# Two lower bounds on the survival of an orbital

A d electron is confined to a thin shell of radius 0.60 Å, with a fixed charge $-e$ 2.10 Å from its centre in the direction $(1,2,2)/3$. In this model, which omits radial spread and covalent mixing, the charge splits the shell into levels σ, π and δ at 0.173, 0.071 and −0.158 eV. An electron started in $z^2$ or $yz$ occupies all three, so its probability $P(t)$ of being found in the starting orbital oscillates. How low can $P$ fall?

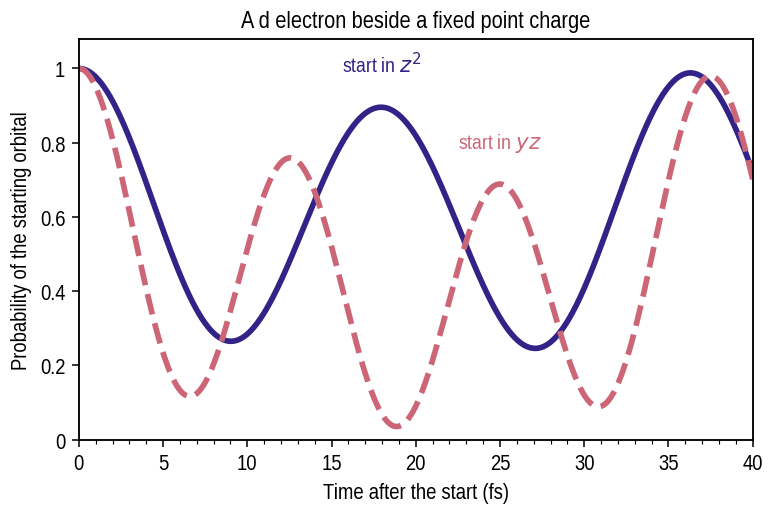

Let $p_k$ be the initial probability of level $k$, with energy $\varepsilon_k$. Then

$$P(t)=\Big|\sum_k p_k e^{-i\varepsilon_k t/\hbar}\Big|^2=\sum_{jk}p_jp_k\cos\frac{(\varepsilon_j-\varepsilon_k)t}{\hbar}.$$

**Bound A, from the energy spread.** Since $\cos x\ge 1-x^2/2$,

$$P(t)\ge 1-(t/\tau)^2,\qquad \tau=\hbar/\Delta E,$$

where $\Delta E$ is the standard deviation of the energy in the starting state.

**Bound B, from the largest weight.** If one level has $p>\tfrac12$, the other terms can at most all point against it:

$$P(t)\ge(2p-1)^2.$$

The two bounds meet at $t=2\tau\sqrt{p(1-p)}$. A is the sharper before that time, B after it.

**Test**

| Start | σ, π, δ weights | $\tau$ (fs) | Bound B | Bounds meet (fs) |
|---|---|---|---|---|
| $z^2$ | 1/36, 20/27, 25/108 | 6.6 | 0.232 | 5.8 |
| $yz$ | 16/27, 8/81, 25/81 | 4.4 | 0.034 | 4.3 |

For A, look at the solid curve at 3 fs and the dashed one at 2 fs. The bound is 0.79 in both cases, and each curve passes just above it.

For B, lay a ruler across the figure at each floor. Neither curve goes below its own, but each has one dip that comes closest. For $yz$, the phases predict which. The main component, σ, opposes δ at odd multiples of half the period $h/(0.331\ \text{eV})=12.5$ fs, that is, near 6.2, 18.7 and 31.2 fs. It opposes π, 0.102 eV away, first near 20 fs. Only one of the three dashed dips has both oppositions nearly together, and its depth shows the result.

The bounds also respond differently to a change in the model. Move the charge outward along the same line: the splittings shrink and $\tau$ grows, so A has to be recalculated. The weights depend only on the direction of the charge, so both floors stay where they are.